Linear breakdown law of a strongly attaching gas: notes on limits and scaling

1. Premises and the law

I consider a gas at pressure p in a field of magnitude E. An electron drifting along a field line has ionization and attachment coefficients α and η per unit length, so the mean electron number n grows along the path z as dn/dz = (α − η)n. My premise for the net coefficient is

(α − η)/p = k(E/p − x₀), or α − η = k(E − Ec) with Ec = x₀p,   (1)

where k and x₀ are positive constants. An avalanche decays below the critical field Ec and grows above it. I let the coefficients follow the local, instantaneous field, and I leave out diffusion, detachment, emission from the electrodes and the field of the space charge. A starting electron is taken to be available at the most favourable place and time. I define breakdown by the streamer criterion that one electron multiplies to exp(K) electrons:

∫(α − η) dz = K.   (2)

In a uniform static gap of width d the field is V/d, and (2) reads k(V − x₀pd) = K. The breakdown voltage is therefore

V = x₀pd + K/k = Ec d + V₀, with V₀ = K/k.   (3)

This is a straight line in pd with slope x₀ and positive intercept V₀. The first term brings ionization and attachment into balance, and the second supplies the K e-foldings of the avalanche.

My setting is an RF matching unit filled with sulfur hexafluoride at 3 bar and T₀ = 300 K, with a plane capacitor gap of 1 mm, a coaxial feed and a drive at 13.56 MHz. I represent the fill by a model gas with the assumed values x₀ = 9 kV/(mm bar), k = 30 kV⁻¹ and K = 18. All numerical results below belong to this model gas. It has Ec = 27 kV/mm and V₀ = 0.600 kV, and the capacitor gap breaks down at a static voltage of 27.6 kV.

2. Dimensional analysis

The five quantities V, p, d, k and x₀ contain three independent dimensions: voltage, length and pressure. The constant k is an inverse voltage, and x₀ is a voltage per length and pressure. By the Buckingham theorem there are two dimensionless groups, which I choose as kV and kx₀pd, and the pure number K stands beside them. The criterion says that the difference of the two groups is K. Dividing by K removes that number too and leaves a voltage scale V₀ and a length scale

ℓ = V₀/Ec = K/(kx₀p).

With v = V/V₀ and s = d/ℓ, the law and the breakdown field become

v = 1 + s,   E/Ec = 1 + 1/s.   (4)

For a field that varies along the path, inserting (1) in (2) and dividing by kEc gives

∫(E/Ec − 1) dz = ℓ.   (5)

The three gas constants and the pressure thus enter through Ec and ℓ. In the setting ℓ = 22.2 µm.

Every further length of the problem is to be compared with ℓ. I shall meet a conductor radius a, a protrusion height h and an electron drift length A = w/ω, where ω is the angular frequency and w the drift speed at the critical field, which I take to be independent of pressure. Since ℓ ∝ 1/p, the ratios d/ℓ, a/ℓ, h/ℓ and A/ℓ are proportional to pd, pa, ph and p/ω. A similarity rule follows: if I multiply pressure and frequency by one factor and divide all lengths by it, the breakdown voltage stays the same.

3. Large and small pd

For s ≫ 1 I write (3) as V = Ec d(1 + 1/s). The gap breaks down at a nearly fixed field, and the relative correction is ℓ/d. For s ≪ 1 I write it as V = V₀(1 + s). The gap then breaks down at a nearly fixed voltage, and the relative correction is d/ℓ. Both expansions end after the term shown. The two contributions are equal at s = 1, which puts the crossover at

pd = K/(kx₀) = 0.0667 bar mm.

At the pressure of the setting, (4) gives:

d = 0.02 mm:  s = 0.900,  V = 1.14 kV,  E/Ec = 2.111
d = 0.1 mm:  s = 4.50,  V = 3.30 kV,  E/Ec = 1.222
d = 1 mm:  s = 45,  V = 27.6 kV,  E/Ec = 1.022
d = 10 mm:  s = 450,  V = 271 kV,  E/Ec = 1.002

The same variable s sets the sensitivity to each parameter. The logarithmic derivative of V with respect to any one of p, d and x₀ is s/(1 + s). With respect to K it is 1/(1 + s), and with respect to k it is −1/(1 + s). For the capacitor gap s/(1 + s) = 0.978 and 1/(1 + s) = 0.0217, so the slope x₀ controls the result. In either of the limits k → ∞ and K → 0 the intercept vanishes and breakdown occurs at Ec. A tenfold change in the critical electron number changes K by ln 10 and shifts V by (ln 10)/k = 76.8 V, whatever the gap and pressure.

To include temperature I take the gas to be ideal and the coefficients per molecule to depend on the field divided by the number density. Then p in (1) is replaced by pT₀/T, while k and V₀ are unchanged. A sealed rigid enclosure keeps its density and hence its breakdown voltage when it warms uniformly. If instead the pressure is held fixed, warming to 350 K lowers the breakdown voltage of the capacitor gap to 23.7 kV.

4. Small gaps with a saturating coefficient

By (4) the relative excess field y = E/Ec − 1 equals 1/s, so small gaps call on premise (1) at large fields. To find how the result depends on that premise, I replace it in this section by

α − η = kEc y/(1 + βy),   y ≥ 0.

This form has the same zero and the same initial slope as (1), but it saturates at kEc/β, with β a positive number. The criterion becomes sy = 1 + βy, so y = 1/(s − β). Since v = s(1 + y), I obtain

v = 1 + s + β/(s − β),   s > β.   (6)

For s ≫ β the added term is β/s + β²/s² + …, and the straight line is recovered as an asymptote with the same slope and intercept. The added term equals the intercept at s = 2β and diverges as s → β. For s ≤ β there is no solution, because the avalanche exponent stays below Ks/β.

Setting dv/ds = 1 − β/(s − β)² to zero gives a minimum at

s = β + √β,   v = (1 + √β)².

The regime of nearly fixed voltage found in section 3 therefore needs β ≪ s ≪ 1, and this window exists when β ≪ 1. With an assumed β = 0.2, the minimum is 1.26 kV at a gap of 14.4 µm. In the capacitor gap the added term amounts to 2.68 V, less than a hundredth of the intercept. From here on I return to (1), which in terms of this model means βy ≪ 1 along the path.

5. Electrode curvature

For any static field, (5) states that the potential drop along the avalanche path equals Ec times the path length plus V₀. The drop cannot exceed the applied voltage, so no electrode shape breaks down below V₀. If E ≥ Ec along a whole field line between the electrodes, the best path on that line is the whole line. If that line is also the first to meet the criterion, (3) gives the breakdown voltage with d equal to its length. If E > Ec in a single connected zone of a line and E < Ec on the rest of it, the avalanche on that line is largest when its path coincides with that zone, and the remaining voltage contributes no growth.

I apply this to a rod of radius a in a coaxial shield of radius b. With the surface field written as uEc, the field at radius r is uEc a/r, and the growth zone ends at r = ua. When this zone lies inside the shield, integrating (5) from a to ua gives, for either direction of drift,

u ln u − u + 1 = ε,   ε = ℓ/a.   (7)

Writing this as (ln u − 1) exp(ln u − 1) = (ε − 1)/e, I find u = exp[1 + W((ε − 1)/e)], where W is the principal branch of the Lambert function.

For a thick rod, ε ≪ 1, I put u = 1 + y. The left side of (7) is y²/2 − y³/6 + …, and inverting the series gives

u = 1 + √(2ε) + ε/3 + …   (8)

The excess field now falls as the inverse square root of pa, whereas in the plane gap it fell as the inverse of pd. For a thin wire, ε ≫ 1, I iterate u = (ε − 1)/(ln u − 1). The first step gives u ≈ ε/ln ε and the second u ≈ ε/(ln ε − ln ln ε − 1). The product of surface field and radius is then V₀u/ε, which depends logarithmically on pressure. The two regimes meet at a = ℓ, where (7) gives u = e.

A second crossover concerns the gap b − a. With u taken from (7), the breakdown voltage is

V = Ec(b − a) + V₀ for b ≤ ua,
V = uEc a ln(b/a) for b ≥ ua,

and (7) makes the two expressions agree at b = ua. The straight line thus holds up to a gap a(u − 1), which for a thick rod is √(2aℓ) to leading order. This limit is set by the geometric mean of a and ℓ, so it is reached while the gap is still small compared with the radius.

For a feed with a = 2 mm and b = 10 mm, I get ε = 0.0111 and u = 1.1527, while the three terms of (8) give 1.1528. The straight line would hold up to a gap of 0.305 mm. The feed lies beyond that limit and breaks down at 100 kV, against 217 kV from (3) applied to the same spacing.

6. A protrusion on a plane electrode

I model a surface defect as a conducting hemisphere of radius h on a plane, with the other electrode remote and a background field mEc. I follow the avalanche along the axis. The solution for a conducting sphere in a uniform field gives, at distance z from the centre,

E = mEc(1 + 2h³/z³).

The field at the tip is three times the background, so a growth zone of finite length exists for 1/3 < m < 1. It ends at z = ζh, where E = Ec, and this condition gives

m = ζ³/(ζ³ + 2).

The integral in (5), taken from h to ζh, is h[(m − 1)(ζ − 1) + m(1 − 1/ζ²)]. Eliminating m, I obtain

ℓ/h = 1 − 3ζ/(ζ³ + 2).   (9)

The derivative of the right side is 6(ζ³ − 1)/(ζ³ + 2)², so that side rises monotonically from 0 at ζ = 1 towards 1 as ζ → ∞. A solution with m < 1 therefore exists if and only if h > ℓ. A hemisphere lower than ℓ cannot start a streamer on its axis in a background field below Ec. The threshold value of ph is K/(kx₀), the same as the crossover value of pd in section 3.

Just above the threshold ζ is large, so 1 − ℓ/h ≈ 3/ζ² and 1 − m ≈ 2/ζ³. Eliminating ζ gives the onset

m ≈ 1 − 2[(1 − ℓ/h)/3]^(3/2).

For h ≫ ℓ, ζ is close to 1, so ℓ/h ≈ (ζ − 1)² and m ≈ 1/3 + (2/3)(ζ − 1). Hence

m ≈ [1 + 2√(ℓ/h)]/3.

In this limit the background breakdown field is x₀p/3 + (2/3)√(x₀pV₀/h). Its slope against pressure tends to one third of the slope for a smooth electrode.

For an assumed height h = 100 µm, the threshold is crossed at a pressure of 0.667 bar. At the pressure of the setting, (9) gives ζ = 1.62 and m = 0.680, a background field of 18.4 kV/mm. Doubling the pressure raises this field by a factor of 1.69, less than the factor of 1.98 by which it raises the breakdown voltage of the smooth capacitor gap.

7. Frequency

I return to the smooth plane gap and apply a field uEc cos ωt, so that u is again the largest field in units of Ec. I take the drift velocity to be proportional to the instantaneous field, with an assumed speed w = 2 × 10⁵ m/s at Ec, and I let (1) hold for the field magnitude down to zero. Measured from its position at the crest, an electron is displaced by z = uA sin ωt, with A = w/ω. During one half-cycle it therefore sees

E/Ec = √(u² − z²/A²).

The time dependence has become a field profile along the path, and I can use (5) again. The profile is symmetric and falls with |z|, so the best passage is centred on the crest. I first treat growth within a single crest and then find the condition under which further crests add nothing.

At low frequency the electron crosses the whole gap while the field is above Ec. Integrating from −d/2 to d/2, with D = d/A, gives

u² arcsin(D/(2u)) + (D/2)√(u² − D²/4) − D = ℓ/A.   (10)

For D ≪ 1 I expand the profile as u − z²/(2uA²), and (5) becomes ud − d³/(24uA²) − d = ℓ. With the static value u₀ = 1 + ℓ/d, the solution to first order in D² is

u ≈ u₀ + D²/(24u₀).

The peak breakdown voltage thus exceeds (3) by the fraction (ωτ)²/24, where τ = d/(u₀w) is the transit time at the static breakdown field. In the setting A = 2.35 mm and ωτ = 0.417. Equation (10) gives a peak voltage of 27.8 kV, which is 0.723% above the static value; the leading correction gives 0.724%.

In a wider gap, or at a higher frequency, the field drops below Ec before the electron has crossed. Growth is then confined to the phases |ωt| < θ, where cos θ = 1/u, and it covers a path of length (2 tan θ)A. Putting D = 2 tan θ and u = sec θ in (10) gives

θ sec²θ − tan θ = ℓ/A.   (11)

The gap width has dropped out, so the peak voltage uEc d is proportional to d at fixed pressure and frequency, and the intercept is gone. For ℓ ≪ A the left side of (11) is 2θ³/3 to leading order, and u ≈ 1 + θ²/2 becomes

u ≈ 1 + (1/2)[(3/2)ℓ/A]^(2/3).   (12)

The crossover between (10) and (11) lies at d = (2 tan θ)A, or to leading order at

d ≈ (12A²ℓ)^(1/3).

For the setting, (11) gives u = 1.0291 and (12) gives 1.0293. The crossover gap is 1.14 mm. The capacitor gap is narrower than this, which confirms the use of (10) for it. Solving the leading-order relation for the frequency, ω ≈ w√(12ℓ/d³), I find that this gap would reach the crossover at about 16 MHz.

To see whether successive crests cooperate, I integrate over a full half-cycle. The left side of (5) is then the area of a half-ellipse minus its base:

A(πu²/2 − 2u).

This is negative for u < 4/π. In that range the loss between two crests exceeds the gain of a whole crest, so a path spanning several crests does worse than the best path within one. The RF thresholds found above lie in this range. For u > 4/π each half-cycle brings a net gain, and an electron whose excursion 2uA fits inside the gap starts an avalanche that keeps growing.

The single-crest threshold (11) reaches 4/π when cos θ = π/4, that is, at

ℓ/A = (16/π²) arccos(π/4) − √(16/π² − 1) = 0.294.

The corresponding frequency is proportional to pressure and equals 421 MHz in the model. The excursion there is 0.193 mm, which fits inside the capacitor gap. Above this frequency, an avalanche started at a field zero and counted after N half-cycles, a time t = Nπ/ω, meets the criterion when NA(πu²/2 − 2u) = ℓ. Expanding the bracket to first order about its zero at u = 4/π gives, for long times,

u ≈ 4/π + πℓ/(2wt).

Under my premise of instantaneous response, the high-frequency limit for a sustained drive is therefore a peak field 4Ec/π = 34.4 kV/mm, independent of k, K and ω.

8. The exponents compared

The small excess fields of the plane gap, the rod and the RF crest follow from one integral. Suppose the field falls on one side of its maximum as E/Ec = 1 + y − (z/L)ʲ, with a length L and an exponent j > 0. The growth zone ends at z = L y^(1/j), and (5) gives L y^((j+1)/j) j/(j + 1) = ℓ. Thus

y = [(j + 1)ℓ/(jL)]^(j/(j+1)).

The rod has j = 1 and L = a, which reproduces the square root in (8). The crest has j = 2 and L = A√2, and each of its two sides supplies ℓ/2, which reproduces (12). The plane gap is the limit j → ∞ with L = d, which gives y = ℓ/d. At fixed geometry and frequency the relative excess therefore falls with pressure as p^(−1/2), p^(−2/3) and p^(−1) in the three cases.

Compared with the static plane gap, the RF crest and the rod lose their excess field more slowly as the pressure rises. The plot shows y against p for the plane gap with d = 1 mm, the rod with a = 2 mm, and the crest at 13.56 MHz in a gap wide enough for (11) to hold. The full solutions (7) and (11) approach their power laws at high pressure and depart from them only modestly at the low end, where ℓ is no longer very small against a and A.

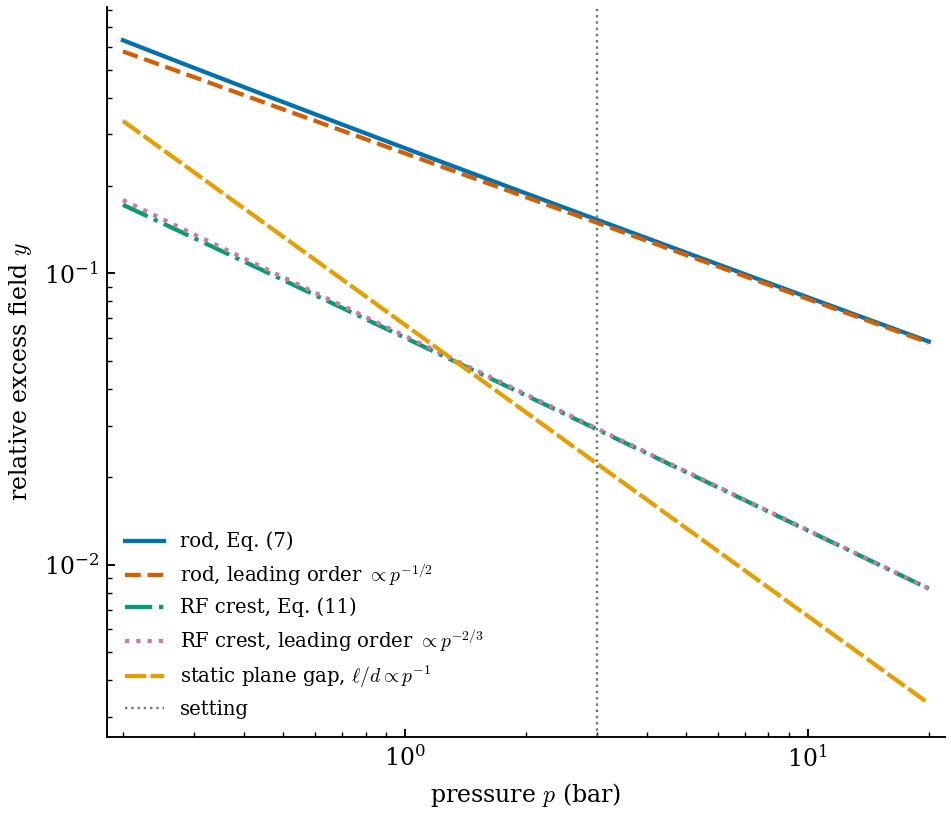

For the capacitor gap of the model I can now rank the effects, each computed separately. Saturation of the coefficient raises the voltage (3) by 0.0097%, and the RF drive raises it by 0.72%. The intercept is a larger effect than either, adding 2.2% to Ec d. The assumed protrusion outweighs all three: with the other electrode remote, it lowers the breakdown field to 32% below Ec.